A maintenance age that does not exist: conditioner discs with constant or falling hazard

The attempt in Section 2 is wrong. It prescribes preventive replacement for a polishing-pad conditioner disc whose hazard does not rise with age, and its schedule lowers the availability of the polisher. The later sections expose the error, locate it, mend the derivation and work out the cost.

1. Model and conventions

A polisher runs until its conditioner disc fails or reaches the maintenance age T, whichever comes first. Either event stops the tool, and a new disc is fitted. The premises are these:

• Disc lives are independent and share one distribution with finite mean μ. Age is counted in running hours.
• A disc has failed when it no longer conditions the pad to specification. The failure is detected at once and stops the tool.
• A planned stop has mean length tp > 0 and a failure stop has mean length tf > tp. Both include requalification.
• The tool is either running or stopped for a disc change. The quantity to be maximised is the availability A, the long-run fraction of time spent running.

Let R(t) be the probability that a disc survives to age t, with R(0) = 1 and R(t) > 0, and let F(t) = 1 − R(t). The hazard h(t) = −R′(t)/R(t) is the failure rate among discs that have reached age t. It is taken to be differentiable for t > 0. From the definition, F′ = hR.

A cycle lasts from one new disc to the next. The disc is still running at an age t < T with probability R(t), so the mean running time per cycle is

M(T) = ∫₀ᵀ R(t) dt.   (1)

The mean stop per cycle is tp·R(T) + tf·F(T) = tp + (tf − tp)F(T). The cycles are independent and identically distributed, so the renewal-reward theorem gives long-run rates as ratios of means per cycle. The downtime per running hour, D, and the availability are therefore

D(T) = [tp + (tf − tp)F(T)]/M(T),   A(T) = 1/[1 + D(T)].   (2)

By the same theorem the tool uses 1/M discs per running hour, of which F/M end in a failure stop and R/M in a planned stop. Running every disc to failure is the limit T → ∞, in which F → 1 and M → μ:

D∞ = tf/μ,   A∞ = μ/(μ + tf).   (3)

For the numbers, take Weibull lives with shape β and scale η. With x = (T/η)^β,

R = e^(−x),   h = βx/T,   η = μ/Γ(1 + 1/β),   M = μ·γ(1/β, x)/Γ(1/β).   (4)

Here Γ is the gamma function and γ(a, x) = ∫₀ˣ u^(a−1) e^(−u) du is the lower incomplete gamma function. The expression for M follows from (1) on substituting u = (t/η)^β. The hazard is proportional to T^(β−1), so it falls for β < 1, is constant for β = 1 and rises for β > 1.

All parameters are assumed values of a model system, and the results belong to that model. The mean life is μ = 200 h, the planned stop is tp = 1 h and the failure stop is tf = 12 h. Three model discs share these values and differ in their assumed shape:

Disc 1: constant hazard, β = 1, η = 200 h.
Disc 2: falling hazard, β = 0.7, η = 158 h.
Disc 3: rising hazard, β = 3, η = 224 h.

Run to failure, each gives A∞ = 94.34 %.

2. The wrong attempt

The following reasoning, applied to discs 1 and 2, is wrong, and its answer must not be used.

Step 1. A failure stop is 12 times as long as a planned stop, so the attempt expects an early change to pay. It looks for the best age as a root of the condition for a stationary availability, which is derived in Section 5:

h(T)M(T) − F(T) = c,   c = tp/(tf − tp) = 0.0909.   (5)

Step 2. The attempt argues that the disc is changed every T hours, so that the running time per cycle is M(T) = T.

Step 3. With M replaced by T, and with hT = βx from (4), the condition becomes

βx − 1 + e^(−x) = c.   (6, wrong)

The left side starts at zero, is convex and grows without bound. It therefore reaches c at one positive x, whatever the value of β.

Step 4. The root is x = 0.459 for disc 1 and x = 1.07 for disc 2. The attempt converts each into an age Tw = η·x^(1/β).

Wrong answer: replace disc 1 at Tw = 91.8 h and disc 2 at Tw = 173 h, to obtain the highest availability.

3. The symptom

A best age must do at least as well as any other age, and at least as well as no preventive replacement at all. Evaluating (2) with the functions in (4) tests both requirements.

Maintenance age | A for disc 1 (%) | A for disc 2 (%)
Tw/2 | 92.65 | 90.48
Tw | 93.58 | 92.15
2Tw | 94.04 | 93.27
4Tw | 94.26 | 93.95
Run to failure | 94.34 | 94.34

Neither column peaks at Tw. Each postponement in the table improves the availability, and running to failure beats every listed age.

The count of failures gives a second sign. A preventive change can repay its planned stop in this model by one route, which is to reduce the number of failure stops per running hour. For disc 1, R = e^(−T/μ) and (1) gives M = μF. The failure count is then F/M = 1/μ at every T, or 5 failures per 1000 running hours with or without the schedule. The schedule prevents no failures. Substituting M = μF into (2) shows what it does instead:

D(T) = tf/μ + tp/[μ(e^(T/μ) − 1)].   (7)

The first term is the run-to-failure downtime of (3). The second is the downtime of the planned stops, and it is positive at every finite T.

For disc 2 the schedule raises the failure count, from 5 to 6.80 per 1000 running hours. Each planned change removes a disc that has reached a lower hazard and fits one that starts at a higher hazard.

4. The faulty line

The faulty line is Step 2, M(T) = T. A disc that fails early does not run for T hours, and by (1) the shortfall is

T − M(T) = ∫₀ᵀ F(t) dt > 0.

At the prescribed age, 36.8 % of the discs of type 1 have already failed, and the mean running time is 73.6 h instead of 91.8 h. For disc 2 the share is 65.6 %, and the mean running time is 96.4 h instead of 173 h.

Write g(T) = h(T)M(T) − F(T) for the true left side of (5). The left side that the attempt used is

hT − F = g + h·(T − M).   (8)

The last term is positive and is produced entirely by Step 2. For disc 1, h = 1/μ and M = μF give g = 0 at every age, so the whole left side of (6) is this spurious term. The true condition reads 0 = c and has no solution. For disc 2 at Tw, the true value is g = −0.241 and the spurious term is 0.331. Their sum equals c, so the attempt finds a root where the true left side has the wrong sign.

Restricting Step 2 to ages at which few discs fail does not rescue it. Expanding R in (1) and integrating term by term gives M/T = 1 − x/(β + 1) + O(x²). Together with F = x − x²/2 + O(x³), this yields

g = (β − 1)x − (β − 1)x²/[2(β + 1)] + O(x³),
hT − F = (β − 1)x + x²/2 + O(x³).

The two expressions agree in first order. For β = 1, however, the first-order term vanishes, and the leading term x²/2 of the attempt is pure error. For β < 1 the first-order term is negative and cannot supply a positive c.

Step 2 went unchallenged because Step 1 took the existence of a best age for granted. A condition for a stationary point does not guarantee that such a point exists. That question is settled by the sign of the derivative.

5. The mended derivation

By (2), maximising A is the same as minimising D. With F′ = hR and M′ = R, the quotient rule gives

D′(T) = {(tf − tp)hRM − [tp + (tf − tp)F]R}/M².

Taking out the factor (tf − tp)R leaves

D′(T) = (tf − tp)·R(T)·[g(T) − c]/M(T)².   (9)

The factor multiplying g − c is positive. Postponing the change therefore improves the availability where g < c and worsens it where g > c. A best age T* that is finite must satisfy g = c, which is (5). Written in full,

h(T*)·∫₀^T* R(t) dt − [1 − R(T*)] = tp/(tf − tp).   (10)

To see whether g can reach c, write F(T) as the integral of hR from 0 to T and combine it with (1):

g(T) = ∫₀ᵀ [h(T) − h(t)]·R(t) dt.   (11)

Thus g compares the hazard at the maintenance age with the hazard at all earlier ages. Three cases follow.

Constant hazard. The bracket in (11) vanishes, so g = 0 < c. By (9), D falls at every age. There is no finite optimum, and the best policy is to run to failure.

Falling hazard. The bracket in (11) is negative, so g < 0 < c. Again D falls at every age, and the best policy is to run to failure. The quotient rule also gives (F/M)′ = Rg/M², which is negative here. The failure count per running hour thus decreases towards 1/μ as T grows, and every finite maintenance age produces more failures per running hour than running to failure does.

Both conclusions use nothing about the stops except c > 0. They hold however large the ratio tf/tp is, so the expectation in Step 1 was unfounded.

Rising hazard. Let h′ > 0 at all positive ages. Differentiating g gives

g′ = h′M + hR − hR = h′M > 0.

The hazard is bounded near age zero, so g starts from zero. It rises to the limit h∞·μ − 1, where h∞ is the limit of the hazard at great age and may be infinite. Equation (10) has a root if and only if this limit exceeds c. Since 1 + c = tf/(tf − tp), the requirement is

h∞·μ > tf/(tf − tp).   (12)

When (12) holds, the root is unique and D′ changes sign there from negative to positive, so T* gives the highest availability. When a rising hazard levels off too low to satisfy (12), running to failure remains best.

Multiplying (10) by tf − tp and comparing with (2) gives the downtime at the optimum:

D(T*) = (tf − tp)·h(T*).   (13)

6. The size of the error

The correct prescription for discs 1 and 2 is to run them to failure. The table compares this with the wrong schedules. Counts and downtime are per 1000 running hours.

Quantity | Disc 1 at Tw | Disc 2 at Tw | Either disc, run to failure
Planned stops | 8.58 | 3.57 | 0
Failure stops | 5.00 | 6.80 | 5.00
Discs used | 13.58 | 10.37 | 5.00
Downtime (h) | 68.6 | 85.2 | 60.0
Availability (%) | 93.58 | 92.15 | 94.34

For disc 1 the wrong schedule costs 0.76 percentage points of availability, or 66.4 running hours per tool in a year of 8760 h. Disc consumption per running hour is multiplied by 2.72. By (7), all the added downtime consists of planned stops.

For disc 2 the schedule costs 2.19 percentage points, or 192 running hours per year, and multiplies disc consumption by 2.07. Of the added downtime per running hour, 85.8 % comes from the additional failure stops, so the larger part of the loss consists of failures that the schedule itself causes.

Disc 3 has a hazard that rises without bound, so it satisfies (12). Inserting (4) into (10) gives

x^(1−1/β)·γ(1/β, x) − 1 + e^(−x) = c,

with the root x = 0.0457 and the best age T* = 80.1 h. By (13) and (2) the availability is 98.15 %, a gain of 334 running hours per year over running to failure. The wrong equation (6) gives 79.6 h for this disc, within 1 percent of T*, so a trial on disc 3 alone would hardly have revealed the faulty line.

The maintenance age T is varied in the figure, which shows the availability (2) of all three discs at fixed μ = 200 h, tp = 1 h and tf = 12 h. The curves for discs 1 and 2 climb straight through their wrong ages Tw and approach the run-to-failure value A∞ = 94.34 % from below. Only disc 3 rises above that level and has a maximum, at T* = 80.1 h.

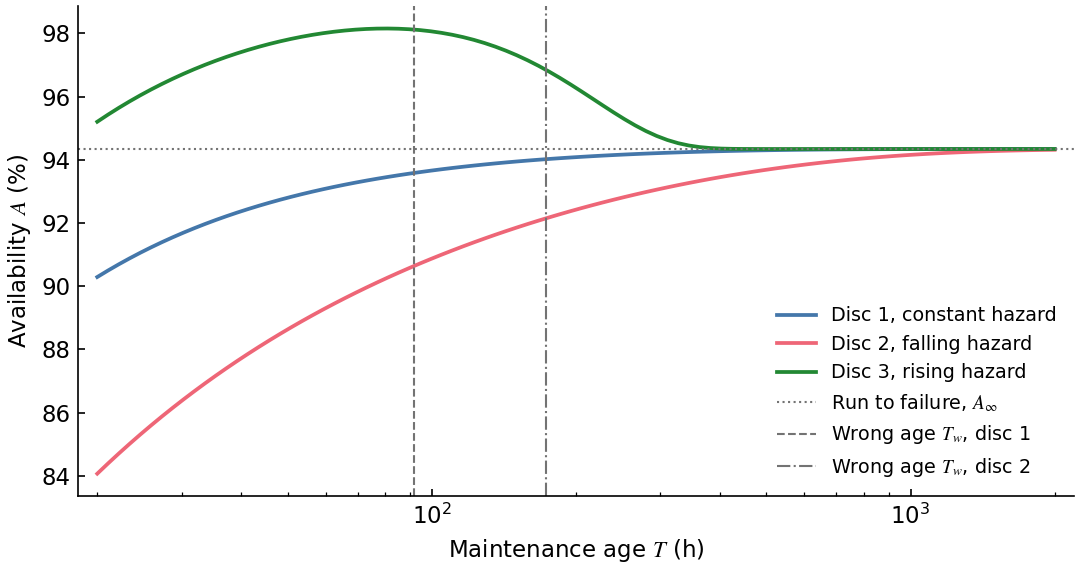

The three discs have the same mean life and the same stop times, yet disc 3 should be changed at 80.1 h and discs 1 and 2 should stay in the tool until they fail. Mean life and stop times therefore do not suffice to set a maintenance age: the decision requires the dependence of the hazard on age.